## Does the HF pressure over a partly hydrolysed fluoride wall follow a square-root law for every metal?

**Question.** Part of my aluminium chamber wall is AlF₃ and part of it is Al₂O₃. The wall sits at 400 °C under nitrogen that carries 1 ppm of water vapour. I want to know how much HF the wall can release. I was told that the equilibrium HF pressure goes as the square root of the water pressure, whatever the valence of the metal. But three HF molecules form per AlF₃ and four per tetrafluoride, so I would have expected the exponent to change with the valence. Where does the square root come from, on which side of the line does the fluoride hydrolyse, and which water pressure belongs in the formula: the one I feed in or the one that is left?

---

**Answer.** For a pure fluoride and a pure oxide of the same metal *in the same oxidation state*, equilibrium with the gas gives

$$p_{\mathrm{HF}}=C(T)\,p_{\mathrm{H_2O}}^{1/2}.$$

The valence changes how much solid reacts per water molecule, but not the ratio of two HF per H₂O, and the solids contribute no pressure factor. Net hydrolysis requires an HF pressure below this line. The water pressure in the formula is the one present at equilibrium, after the reaction has consumed its share.

## 1. Premises and conventions

1. The metal M has oxidation number $n>0$ in both solids. I write them per metal atom, as $\mathrm{MF}_n$ and $\mathrm{MO}_{n/2}$. Thus Al₂O₃ is two units of $\mathrm{AlO_{3/2}}$.
2. Each solid is a pure bulk phase. Surface and strain energies are left out, and the solids are assigned zero molar volume. Their chemical potentials $\mu_{\mathrm f}$ (fluoride) and $\mu_{\mathrm o}$ (oxide) then depend on temperature alone.
3. The gas is an ideal mixture, with HF present as single molecules. Nitrogen takes no part in the reaction.
4. The temperature $T$ is uniform and fixed. The conversion between fluoride and oxide is the one reaction considered, so oxyfluorides and hydroxides are excluded.

The subscripts h and w denote HF and H₂O. With the standard pressure $p^\circ=$ 100 kPa, the ideal-gas chemical potentials are

$$\mu_{\mathrm h}=\mu_{\mathrm h}^\circ(T)+RT\ln\frac{p_{\mathrm h}}{p^\circ},\qquad
\mu_{\mathrm w}=\mu_{\mathrm w}^\circ(T)+RT\ln\frac{p_{\mathrm w}}{p^\circ}.$$

All molar reaction energies below are per mole of H₂O consumed. This choice matters when numbers are inserted, because a reaction energy doubles when the whole equation is doubled.

## 2. Element balance: why the ratio is two

Write the reaction with unknown coefficients:

$$a\,\mathrm{MF}_n+b\,\mathrm{H_2O}\longrightarrow c\,\mathrm{MO}_{n/2}+d\,\mathrm{HF}.$$

The four elements give

- metal: $a=c$,
- fluorine: $na=d$,
- hydrogen: $2b=d$,
- oxygen: $b=nc/2$.

The hydrogen equation alone fixes $d/b=2$. The metal and fluorine equations then give $a=c=2b/n$, and this also satisfies the oxygen equation. Setting $b=1$ gives

$$\frac2n\,\mathrm{MF}_n+\mathrm{H_2O}\longrightarrow\frac2n\,\mathrm{MO}_{n/2}+2\,\mathrm{HF}.$$

The valence has moved entirely into the coefficients of the solids:

| $n$ | Reaction per H₂O |
|---|---|
| 1 | 2 MF + H₂O → M₂O + 2 HF |
| 2 | MF₂ + H₂O → MO + 2 HF |
| 3 | ⅔ MF₃ + H₂O → ⅓ M₂O₃ + 2 HF |
| 4 | ½ MF₄ + H₂O → ½ MO₂ + 2 HF |

Your three HF per AlF₃ are correct, but they come with three halves of a water molecule. The ratio is again two.

## 3. Free energy of the reaction

Take a closed gas volume $V$ in contact with both solids at fixed $T$. Let $\xi$ be the amount of water consumed. The amounts then change by

$$dN_{\mathrm w}=-d\xi,\quad dN_{\mathrm h}=2\,d\xi,\quad
dN_{\mathrm f}=-\frac2n\,d\xi,\quad dN_{\mathrm o}=\frac2n\,d\xi.$$

At fixed $T$ and $V$ the Helmholtz energy $A$ obeys $dA=\sum_i\mu_i\,dN_i$. Its slope along the reaction is therefore

$$\Delta\equiv\left(\frac{\partial A}{\partial\xi}\right)_{T,V}
=2\mu_{\mathrm h}+\frac2n\mu_{\mathrm o}-\mu_{\mathrm w}-\frac2n\mu_{\mathrm f}.$$

At fixed total pressure the same combination is the slope of the Gibbs energy, since $dG=\sum_i\mu_i\,dN_i$ at fixed $T$ and $P$. The equilibrium condition is thus the same for a sealed volume and for a gas held at constant pressure.

Insert the gas potentials and collect the terms that depend on temperature alone:

$$\Delta^\circ(T)=2\mu_{\mathrm h}^\circ-\mu_{\mathrm w}^\circ+\frac2n\left(\mu_{\mathrm o}-\mu_{\mathrm f}\right).$$

The remaining logarithms are

$$2RT\ln\frac{p_{\mathrm h}}{p^\circ}-RT\ln\frac{p_{\mathrm w}}{p^\circ}
=RT\ln\frac{p_{\mathrm h}^2}{p_{\mathrm w}\,p^\circ}.$$

Hence

$$\Delta=\Delta^\circ(T)+RT\ln\frac{p_{\mathrm h}^2}{p_{\mathrm w}\,p^\circ}.$$

One factor $p^\circ$ survives because two gas molecules replace one.

## 4. The square-root law

While both solids are present, the reaction can advance in either direction. A minimum of $A$ therefore requires $\Delta=0$. Define the dimensionless equilibrium constant

$$K(T)=\exp\left[-\frac{\Delta^\circ(T)}{RT}\right].$$

Setting $\Delta=0$ and exponentiating gives

$$\frac{p_{\mathrm h}^2}{p_{\mathrm w}\,p^\circ}=K
\quad\Longrightarrow\quad p_{\mathrm h}^2=Kp^\circ p_{\mathrm w}.$$

A pressure is positive, so the positive root applies:

$$\boxed{\,p_{\mathrm h}=C(T)\,p_{\mathrm w}^{1/2},\qquad C(T)=\sqrt{K(T)\,p^\circ}\,}$$

$C$ has the dimension of the square root of a pressure. On logarithmic axes the line has slope one half: four times the water pressure goes with twice the HF pressure.

**Check with the equation per metal atom.** Multiplying the reaction by $n/2$ gives

$$\mathrm{MF}_n+\frac n2\,\mathrm{H_2O}\longrightarrow\mathrm{MO}_{n/2}+n\,\mathrm{HF}.$$

Its standard reaction energy is $n\Delta^\circ/2$, so its equilibrium constant is $K_n=K^{n/2}$. The law of mass action reads

$$K_n=\frac{(p_{\mathrm h}/p^\circ)^n}{(p_{\mathrm w}/p^\circ)^{n/2}}.$$

Taking the $n$-th root gives

$$p_{\mathrm h}=K_n^{1/n}\sqrt{p^\circ p_{\mathrm w}}=\sqrt{Kp^\circ p_{\mathrm w}},$$

which is the same line. The valence appears in both exponents of the mass-action expression and cancels in their ratio. The prefactor still belongs to the particular metal, through $\mu_{\mathrm o}-\mu_{\mathrm f}$ and the factor $2/n$ in $\Delta^\circ$.

## 5. Why the oxidation states must match

Suppose the metal has oxidation number $n$ in the fluoride but $m\ne n$ in the oxide $\mathrm{MO}_{m/2}$. Per metal atom, fluorine and hydrogen still require $n$ HF and $n/2$ H₂O. The water supplies $n/2$ oxygen atoms, while the oxide needs $m/2$. Another species must make up the difference. If that species is O₂, the balance is

$$\mathrm{MF}_n+\frac n2\,\mathrm{H_2O}+\frac{m-n}{4}\,\mathrm{O_2}
\longrightarrow\mathrm{MO}_{m/2}+n\,\mathrm{HF}.$$

A negative coefficient means that O₂ is a product. Let $K'$ be the equilibrium constant of this reaction scaled to one H₂O. The steps of sections 3 and 4 then give

$$p_{\mathrm h}=\sqrt{K'p^\circ p_{\mathrm w}}
\left(\frac{p_{\mathrm{O_2}}}{p^\circ}\right)^{(m-n)/(4n)}.$$

Temperature and water pressure no longer fix the HF pressure by themselves; the oxygen pressure enters too. For $m=n$ the extra factor is one. AlF₃ and Al₂O₃ both contain aluminium with oxidation number three, so your pair meets the condition.

## 6. Which side of the line hydrolyses

Since $\Delta^\circ=-RT\ln K$ and $C^2=Kp^\circ$, the slope $\Delta$ can be written as

$$\Delta=RT\ln\frac{p_{\mathrm h}^2}{C^2p_{\mathrm w}}
=2RT\ln\frac{p_{\mathrm h}}{C\sqrt{p_{\mathrm w}}}.$$

At uniform temperature, an advance $d\xi$ of the reaction produces the entropy $-\Delta\,d\xi/T$. By the second law this cannot be negative for the single reaction considered. Three cases follow:

- **Below the line,** $p_{\mathrm h}<C\sqrt{p_{\mathrm w}}$: $\Delta<0$, and a net reaction can run towards oxide and HF. The fluoride hydrolyses.
- **On the line:** $\Delta=0$, and the two solids coexist in equilibrium with the gas.
- **Above the line,** $p_{\mathrm h}>C\sqrt{p_{\mathrm w}}$: $\Delta>0$, and a net reaction can run towards fluoride and water. HF fluorinates the oxide.

The sign gives the permitted direction. It contains no reaction rate.

**Effect of dilution.** Mix the gas with dry, HF-free nitrogen so that both partial pressures fall by a factor $f<1$ before the wall reacts. The distance from the line changes as

$$\frac{fp_{\mathrm h}}{C\sqrt{fp_{\mathrm w}}}
=\sqrt f\,\frac{p_{\mathrm h}}{C\sqrt{p_{\mathrm w}}}.$$

A gas that was on the line is now below it. Dilution lowers the HF pressure at first, but it also allows the remaining fluoride to hydrolyse and return some HF to the gas.

## 7. How the prefactor depends on temperature

Split the standard reaction energy into an enthalpy and an entropy per mole of H₂O,

$$\Delta^\circ=\Delta H^\circ-T\,\Delta S^\circ,$$

and take both as constant over the temperature range considered. Then

$$\ln\frac{C}{\sqrt{p^\circ}}=\frac{\Delta S^\circ}{2R}-\frac{\Delta H^\circ}{2RT},
\qquad
\frac{d\ln C}{dT}=\frac{\Delta H^\circ}{2RT^2}.$$

The factor one half comes from the square root in $C$. For an endothermic hydrolysis, $\Delta H^\circ>0$, heating the wall raises the line.

## 8. Water fed in or water left?

The boxed law contains the water pressure at equilibrium. To find the HF released by a given charge of moist gas, the hydrogen balance is needed as well.

Let the closed volume start with water pressure $p_0$ and no HF. Both solids are present, with enough fluoride to outlast the reaction. If hydrolysis consumes the water pressure $x=\xi RT/V$, then

$$p_{\mathrm w}=p_0-x,\qquad p_{\mathrm h}=2x.$$

**There is one equilibrium.** Along this path,

$$\frac{d}{dx}\left(\frac{\Delta}{RT}\right)=\frac{4}{p_{\mathrm h}}+\frac{1}{p_{\mathrm w}}>0.$$

$\Delta$ tends to $-\infty$ as $x\to0$ and to $+\infty$ as $x\to p_0$. It therefore crosses zero exactly once. Since $\Delta$ is the slope of $A$, that crossing is the minimum of $A$.

**Solving for the HF pressure.** Eliminate $x$ with $p_{\mathrm w}=p_0-p_{\mathrm h}/2$ and insert this in $p_{\mathrm h}^2=C^2p_{\mathrm w}$:

$$p_{\mathrm h}^2+\frac{C^2}{2}\,p_{\mathrm h}-C^2p_0=0.$$

The product of the two roots is $-C^2p_0<0$, so one root is positive:

$$p_{\mathrm h}=\frac{C^2}{4}\left(\sqrt{1+\frac{16p_0}{C^2}}-1\right).$$

The fraction of the water consumed is $\phi=p_{\mathrm h}/(2p_0)$. Multiplying numerator and denominator by $\sqrt{1+16p_0/C^2}+1$ gives

$$\phi=\frac{2}{1+\sqrt{1+16p_0/C^2}}.$$

This contains two limits:

- For $p_0/C^2\to0$, $\phi\to1$ and $p_{\mathrm h}/p_0\to2$. The water supply sets the HF pressure, which is *linear* in the water fed in.
- For $p_0/C^2\to\infty$, $\phi\to0$ and $p_{\mathrm h}/\sqrt{p_0}\to C$. The water left approaches the water fed in, and the square root applies to either.

The equilibrium law holds in both limits, because it refers to the water left. Replacing that pressure by $p_0$ is what fails in the first limit.

Conversely, to end on the line with a chosen water pressure $p_{\mathrm w}$, an initially HF-free charge must start with

$$p_0=p_{\mathrm w}+\frac12\,C\sqrt{p_{\mathrm w}}.$$

The second term is the water spent on making the HF.

## 9. Numerical illustration: the wall at 400 °C

Consider a model AlF₃/Al₂O₃ wall with an assumed reaction enthalpy $\Delta H^\circ=$ 140 kJ/mol and an assumed reaction entropy $\Delta S^\circ=$ 130 J/(mol K), both per mole of H₂O. The results belong to this model; they are not measured properties of the two compounds. For $n=3$ the reaction is

$$\frac23\,\mathrm{AlF_3}+\mathrm{H_2O}\longrightarrow\frac13\,\mathrm{Al_2O_3}+2\,\mathrm{HF}.$$

A closed volume of nitrogen at 100 kPa and 400 °C initially contains 1 ppm of water by mole fraction and no HF. The initial water pressure is therefore $p_0=$ 0.100 Pa.

**Prefactor.** With $T=$ 400 K + 273.15 K = 673.15 K,

- $\Delta^\circ=\Delta H^\circ-T\Delta S^\circ=$ 52.5 kJ/mol,
- $K=\exp(-\Delta^\circ/RT)=$ 8.45 × 10⁻⁵,
- $C=\sqrt{Kp^\circ}=$ 2.91 Pa$^{1/2}$.

**The line at the initial water pressure.** If the water pressure were *maintained* at $p_0$, equilibrium would require

$$p_{\mathrm h}=C\sqrt{p_0},$$

which is 0.919 Pa. The closed charge cannot reach this value: complete use of its water would give $2p_0=$ 0.200 Pa of HF, which is less.

**The closed charge.** The formulas of section 8 give

| Quantity at equilibrium | Value |
|---|---|
| Fraction of water consumed, $\phi$ | 95.7 % |
| HF pressure, $2\phi p_0$ | 0.191 Pa |
| Water pressure left, $(1-\phi)p_0$ | 0.00433 Pa |

Putting the water *left* into the square-root law returns $C\sqrt{p_{\mathrm w}}=$ 0.191 Pa, the HF pressure in the table. Putting in the water *fed* would overstate the HF pressure by a factor of 4.80.

To finish on the line with a water pressure of 0.100 Pa still present, the HF-free charge would have to start with 0.560 Pa of water. In this model the HF from your 1 ppm charge is therefore limited mainly by the water supplied: more than nine tenths of it is converted before the gas reaches the square-root line.

The plot below shows the equilibrium HF pressure of the closed charge against the water fed in, at 400 °C and a total pressure of 100 kPa, together with the two limits of section 8. The limits cross at 21.1 ppm: well below this the HF pressure follows the linear limit $2p_0$, as your 1 ppm charge nearly does, and well above it the pressure approaches $C\sqrt{p_0}$.

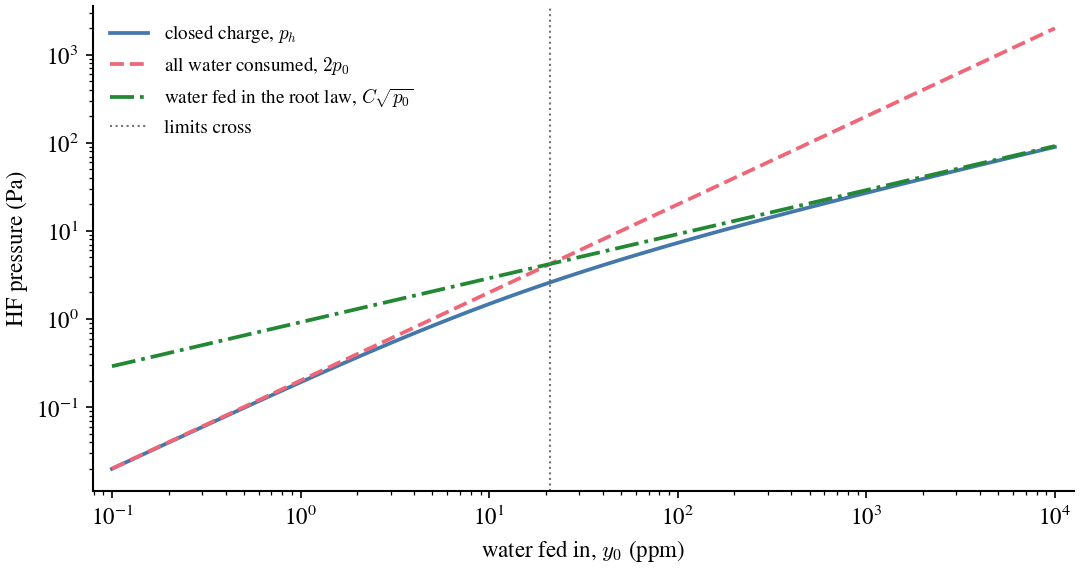

